= Long-range electron-phonon vertex: Born charges and the dielectric sum rule =

A long lattice wave with a longitudinal polarization carries a macroscopic electric field, which acts on electrons. This page derives the resulting vertex from the Born effective charges. It then shows that the vertices of all optical modes, each squared and divided by its phonon energy, add up to a difference of inverse dielectric constants. The last problem applies both results to the three polar longitudinal modes of cubic SrTiO₃.

== Conventions and premises ==

* SI units. The elementary charge is e > 0 and an electron has charge −e.
* The crystal has N cells of volume Ω and periodic boundary conditions. Ion κ has mass M_κ.
* The Born charge Z*_κ is a dimensionless tensor. At zero macroscopic field, a displacement d_κ of sublattice κ gives the polarization (e/Ω) Z*_κ·d_κ. The first index of Z* belongs to the polarization, the second to the displacement.
* ε∞ is the relative permittivity tensor with the ions held fixed. It is real, symmetric and independent of frequency in the phonon range. ε_s is the static permittivity with mobile ions and a fixed cell shape.
* For a direction q̂ = q/|q|, write ε∞(q̂) = q̂·ε∞·q̂, and likewise ε_s(q̂).
* The lattice is harmonic and stable, there are no free carriers, and fields are electrostatic.
* The limit q → 0 is taken along a fixed direction q̂. Mode frequencies and eigenvectors are those of this limit. Sums over ν run over optical modes.

The displacement of ion κ in the cell at R is

d_κ(R) = N^(−1/2) Σ_qν √(ħ/(2M_κ ω_qν)) η_κν(q) exp(iq·R) (a_qν + a†_−qν),

with Σ_κ |η_κν|² = 1. The vertex g is defined by

H_ep = N^(−1/2) Σ g_mn,ν(k,q) c†_m,k+q c_nk (a_qν + a†_−qν),

where the sum runs over k, q, m, n and ν.

== Problem 1. The potential energy in a polar lattice wave ==

The sublattices are displaced by d_κ exp(iq·r) with small q. Find the macroscopic potential energy V(r) of an electron.

=== Solution ===

To lowest order in q, the displacements produce at zero field the polarization

P(r) = P₀ exp(iq·r), P₀ = (e/Ω) Σ_κ Z*_κ·d_κ.

The electrons of the crystal respond to the field E, so D = ε₀ ε∞·E + P. An electrostatic field is E = −∇φ. With φ = φ₀ exp(iq·r) this means E = −iqφ.

Without free charge ∇·D = 0, which becomes

ε₀ (q·ε∞·q) φ₀ + i q·P₀ = 0, so φ₀ = −i q·P₀/(ε₀ q·ε∞·q).

The potential energy of an electron is V = −eφ:

(1) V(r) = i (e²/(ε₀Ω)) [Σ_κ q·Z*_κ·d_κ/(q·ε∞·q)] exp(iq·r).

The factor i shifts the potential by a quarter wavelength from the polarization. The field itself is

(2) E = −q̂ (q̂·P)/(ε₀ ε∞(q̂)).

It opposes the longitudinal part of P.

== Problem 2. From the potential to the vertex ==

Insert the phonon amplitudes into (1) and find g to leading order in q. Which pairs of bands keep the 1/|q| term?

=== Solution ===

The coefficient of N^(−1/2)(a_qν + a†_−qν) in the displacement of sublattice κ is √(ħ/(2M_κ ω_ν)) η_κν. Replacing exp(iq·R) by exp(iq·r) changes phases within a cell by terms of order q, which do not affect the leading term.

Write the Bloch states as ψ_nk = N^(−1/2) exp(ik·r) u_nk(r), with u_nk normalized in one cell. Then

⟨ψ_m,k+q| exp(iq·r) |ψ_nk⟩ = ⟨u_m,k+q|u_nk⟩.

Equation (1) gives

(3) g_mn,ν = i (e²/(ε₀Ω)) Σ_κ √(ħ/(2M_κ ω_ν)) [q·Z*_κ·η_κν/(q·ε∞·q)] ⟨u_m,k+q|u_nk⟩.

The bracket has one power of q above and two below, so it grows as 1/|q|. For a nondegenerate band with smoothly chosen phases, the overlap tends to 1 when m = n. When m ≠ n it is of order q and cancels the divergence. From here on, g_ν is the intraband vertex with overlap 1.

It helps to collect the charges and masses in one vector b with components

b_κα = Σ_β q̂_β Z*_κ,βα/√M_κ,

and to define γ = e²/(ε₀Ω ε∞(q̂)). With η_ν as the vector of all components η_κα,ν,

(4) g_ν = i (γ/|q|) √(ħ/(2ω_ν)) (b·η_ν).

A mode with b·η_ν = 0 has no 1/|q| coupling.

== Problem 3. The same charges in the lattice dynamics ==

Use mass-weighted displacements w_κα = √M_κ d_κα. Let A be the dynamical matrix at zero macroscopic field. Find the matrix D whose eigenvalues are ω_ν² as q → 0 along q̂. Also express ε_s(q̂) by A and b.

=== Solution ===

A field E q̂ exerts the force eE Σ_β q̂_β Z*_κ,βα on ion κ. After division by √M_κ this is eE b_κα, and the equation of motion reads

(5) d²w/dt² = −A w + eE b.

The longitudinal polarization from the displacements is (e/Ω) b·w. In a free wave, (2) gives E = −(e/(ε₀Ω ε∞(q̂))) b·w. Inserting this in (5) yields

(6) D = A + γ b bᵀ.

The added term is positive, because the field opposes the polarization.

Before inverting A, remove the rigid translations. A translation has w_κα = √M_κ t_α and costs no energy, so A w = 0. Charge neutrality, Σ_κ Z*_κ = 0, gives b·w = 0. Hence A, D and b all act within the space orthogonal to the translations. There A is positive definite, since the lattice is stable. All inverses below are taken in this space.

For the static permittivity, impose a uniform constant field along q̂. Equation (5) gives w = eE A⁻¹b. The added polarization along q̂ is (e²/Ω)E b·A⁻¹b, and therefore

(7) ε_s(q̂) = ε∞(q̂) + (e²/(ε₀Ω)) b·A⁻¹b.

== Problem 4. The dielectric sum rule ==

Calculate Σ_ν |g_ν|²/(ħω_ν) without solving for any individual mode.

=== Solution ===

From (4),

Σ_ν |g_ν|²/(ħω_ν) = (γ²/(2q²)) Σ_ν (b·η_ν)²/ω_ν² = (γ²/(2q²)) b·D⁻¹b.

The last step uses the real eigenvectors η_ν of D, which form a complete orthonormal set in the optical space.

Let y = D⁻¹b. By (6), A y + γ b (b·y) = b, so y = (1 − γ b·y) A⁻¹b. Take the scalar product with b and set s = b·A⁻¹b:

b·y = (1 − γ b·y) s, so b·D⁻¹b = s/(1 + γs).

Equation (7) says 1 + γs = ε_s(q̂)/ε∞(q̂). Consequently

(8) γ b·D⁻¹b = 1 − ε∞(q̂)/ε_s(q̂).

One factor γ remains, and the result is

(9) Σ_ν |g_ν|²/(ħω_ν) = (e²/(2ε₀Ωq²)) [1/ε∞(q̂) − 1/ε_s(q̂)].

Force constants and Born charges enter the right side through ε_s alone. The masses drop out, because in b·A⁻¹b the factors 1/√M_κ of b cancel those of A. The weight 1/(ħω_ν) matters: it turns the sum over modes into the inverse of D, which is a static response.

== Problem 5. One longitudinal mode: the Fröhlich vertex ==

A cubic crystal has two ions per cell with isotropic charges Z and −Z. Show that (9) fixes the vertex of its longitudinal optical (LO) mode.

=== Solution ===

The vector b has the components Z/√M₁ and −Z/√M₂ along q̂, and none across it. The two ions have three optical modes. Cubic symmetry makes A isotropic in this space, so one mode is parallel to b and two are perpendicular to it. The perpendicular modes have no 1/|q| coupling. The sum (9) has one term left:

(10) |g_LO|² = (e²ħω_LO/(2ε₀Ωq²)) (1/ε∞ − 1/ε_s).

This is the squared Fröhlich vertex for the normalization of H_ep used here. The phase of g_LO depends on the sign chosen for η.

== Problem 6. Several longitudinal modes ==

With more than one polar mode, (9) fixes the sum but not its parts. Find each |g_ν|² from the frequencies ω_Tj of A and ω_Lj of D. Include only modes that b couples to, and number them in ascending order.

=== Solution ===

Let a uniform field along q̂ oscillate with frequency ω, and set x = ω². In (5), A is replaced by A − x, and (7) becomes

ε(x) = ε∞ + (e²/(ε₀Ω)) b·(A − x)⁻¹b.

The argument q̂ is left out here. By the matrix determinant lemma, ε(x)/ε∞ = det(D − x)/det(A − x). Eigenvectors of A perpendicular to b are also eigenvectors of D with the same eigenvalue, so their factors cancel. If A has a degenerate set, one vector in the set can be chosen along the projection of b and the others perpendicular to it. What remains is

(11) ε(x)/ε∞ = Π_j (ω_Lj² − x)/(ω_Tj² − x).

Between its poles ε(x) rises with x, and above the last pole it rises from −∞ to ε∞. There is thus one zero after each pole, and the frequencies alternate: ω_T1 < ω_L1 < ω_T2 < ω_L2, and so on. At x = 0, (11) is the Lyddane-Sachs-Teller relation for several modes.

The algebra of Problem 4 also holds with A − x and D − x:

Σ_ν γ(b·η_ν)²/(ω_Lν² − x) = 1 − ε∞/ε(x).

Compare the two sides as x approaches ω_Lν². With the dimensionless weight f_ν = γ(b·η_ν)²/ω_Lν², the comparison gives

(12) f_ν = (1/ω_Lν²) Π_j (ω_Lν² − ω_Tj²) / Π_(j≠ν) (ω_Lν² − ω_Lj²).

Equation (4) then becomes

(13) |g_ν|² = e²ħω_Lν f_ν/(2ε₀Ω ε∞ q²), with Σ_ν f_ν = 1 − ε∞/ε_s.

For one mode, f = 1 − ω_T²/ω_L² = 1 − ε∞/ε_s, which returns (10).

== Problem 7. What the sum measures ==

An electron is held in a fixed Gaussian density n(r) = (2πσ²)^(−3/2) exp(−r²/(2σ²)). Find the energy gained when the lattice relaxes around it. Take an isotropic crystal, and use the q → 0 vertex and frequencies for every q that contributes.

=== Solution ===

The density enters through ρ_q = ∫ n(r) exp(iq·r) d³r = exp(−q²σ²/2). Each mode then has the Hamiltonian

ħω_ν a†a + N^(−1/2)(g_ν ρ_q a + g_ν* ρ_q* a†).

Completing the square shifts a by a constant and lowers the energy by |g_ν ρ_q|²/(Nħω_ν). The modes add up to

ΔE = −(1/N) Σ_q |ρ_q|² Σ_ν |g_ν|²/(ħω_ν).

The inner sum is (9). Replace Σ_q by NΩ ∫ d³q/(2π)³, extended over all q. The factor 1/q² cancels the q² of the volume element:

ΔE = −(e²/(4π²ε₀)) (1/ε∞ − 1/ε_s) ∫₀^∞ exp(−q²σ²) dq.

The integral is √π/(2σ), so

(14) ΔE = −(e²/(8π^(3/2) ε₀σ)) (1/ε∞ − 1/ε_s).

The relaxation energy of this static charge needs no individual phonon frequency. Mode ν contributes the fraction f_ν/Σf, because all vertices in (13) have the same dependence on q.

== Problem 8. The three LO modes of cubic SrTiO₃ ==

Use these compiled values:

* lattice constant a = 3.905 Å, room temperature (Zhang 2017)
* static dielectric constant ε_s = 310, room temperature (Hong 2013)
* high-frequency dielectric constant ε∞ = 5.2, temperature not stated (Pishtshev 2010)

(a) Show that for q along [100] at most three optical modes have a 1/|q| vertex.
(b) Evaluate the sum rule.
(c) Divide the sum among three LO modes, with a set of model frequencies.
(d) Find the relaxation energy around a held Gaussian charge.

=== Solution ===

(a) Place Sr at (0,0,0), Ti at (½,½,½) and O at (0,½,½), (½,0,½) and (½,½,0), in units of a. Mirror planes perpendicular to the cubic axes map every sublattice onto itself. The Born tensors are therefore diagonal in these axes, and displacements along x do not mix with those along y or z. Since q̂ is along x, b has components for the five x displacements and no others.

A fourfold rotation about x exchanges the oxygen sublattices (½,0,½) and (½,½,0). Their x displacements have equal Born charges, so the combination with opposite displacements is perpendicular to b. It changes sign under the rotation and does not mix with the rest. Four combinations remain. One is the rigid translation, which leaves three polar LO modes.

(b) The cell volume is Ω = a³ = 59.5 Å³. The crystal is cubic, so both permittivities are isotropic. It also has inversion symmetry, so a field causes no strain in linear response, and the static constant of a free crystal equals that at fixed cell shape. The dielectric factor is

1/ε∞ − 1/ε_s = 0.189.

To remove the dependence on |q|, multiply (9) by q²:

q² Σ_ν |g_ν|²/(ħω_ν) = 0.287 eV/Å².

Now let ε_s grow without limit at fixed ε∞ and Ω. By (11) this happens when ω_T1 goes to zero at fixed values of the other frequencies. The sum then rises by 1.71 % and stays finite. A soft transverse mode does not make the long-range coupling diverge in this weighted sum.

(c) The split needs frequencies. Take a model with assumed LO energies ħω_L = 20, 60 and 100 meV, and assumed energies 25 and 70 meV for the second and third transverse modes. The first transverse energy is not free. Equation (11) at x = 0 demands

ħω_T1 = ħ (ω_L1 ω_L2 ω_L3/(ω_T2 ω_T3)) √(ε∞/ε_s) = 8.88 meV.

This lies below ħω_L1, so the frequencies alternate as required. Equations (12) and (13) give for the model:

* LO1: f = 0.0265, |q||g| = 12.4 meV/Å
* LO2: f = 0.185, |q||g| = 56.9 meV/Å
* LO3: f = 0.772, |q||g| = 150 meV/Å

The weights add up to 0.983, which is 1 − ε∞/ε_s. In this model the highest mode carries more of the sum than the other two together. A change of the assumed frequencies that respects (11) can move weight between the modes but leaves the total in (b) unchanged.

The three weights f_ν are compared with their sum as ħω_T3 varies between ħω_L2 and ħω_L3, with the LO energies, ħω_T2 = 25 meV and both dielectric constants held fixed and ħω_T1 adjusted to satisfy (11). As ħω_T3 rises, weight passes from LO3 mainly to LO2, while the sum stays constant.

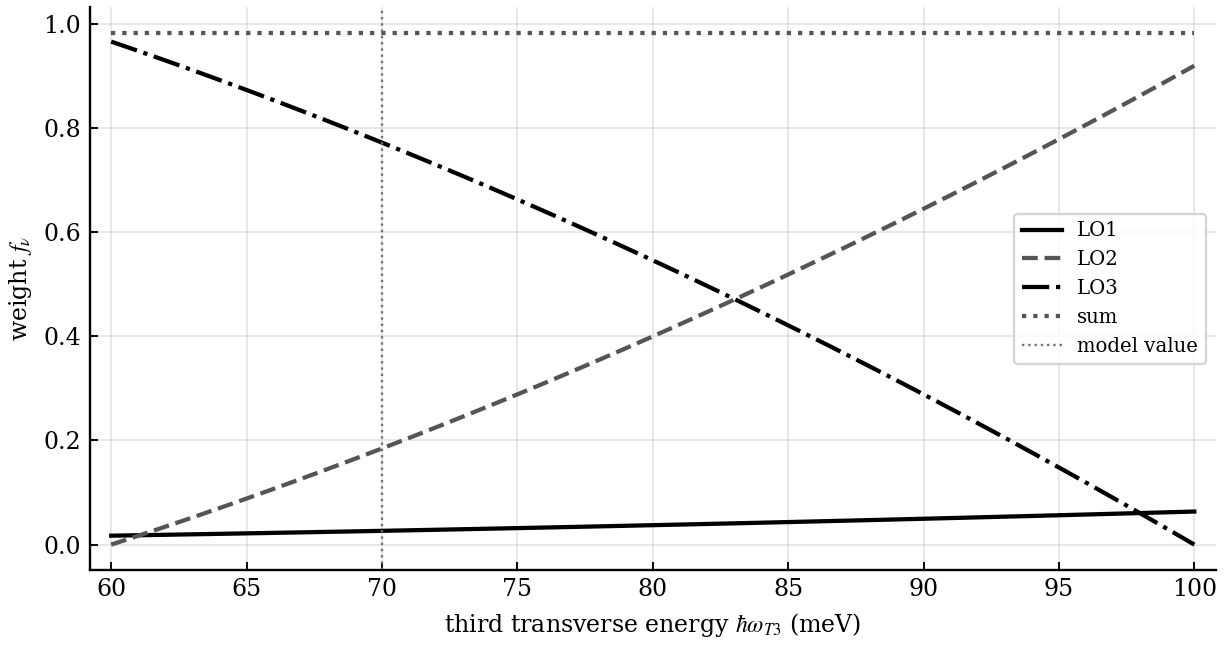

(d) Assume a Gaussian width σ = 10 Å. Equation (14) gives

ΔE = −76.8 meV.

In the model of part (c), the three modes supply 2.69 %, 18.8 % and 78.5 % of this energy. The energy itself follows from the two dielectric constants and the assumed width. The percentages also depend on the assumed frequencies.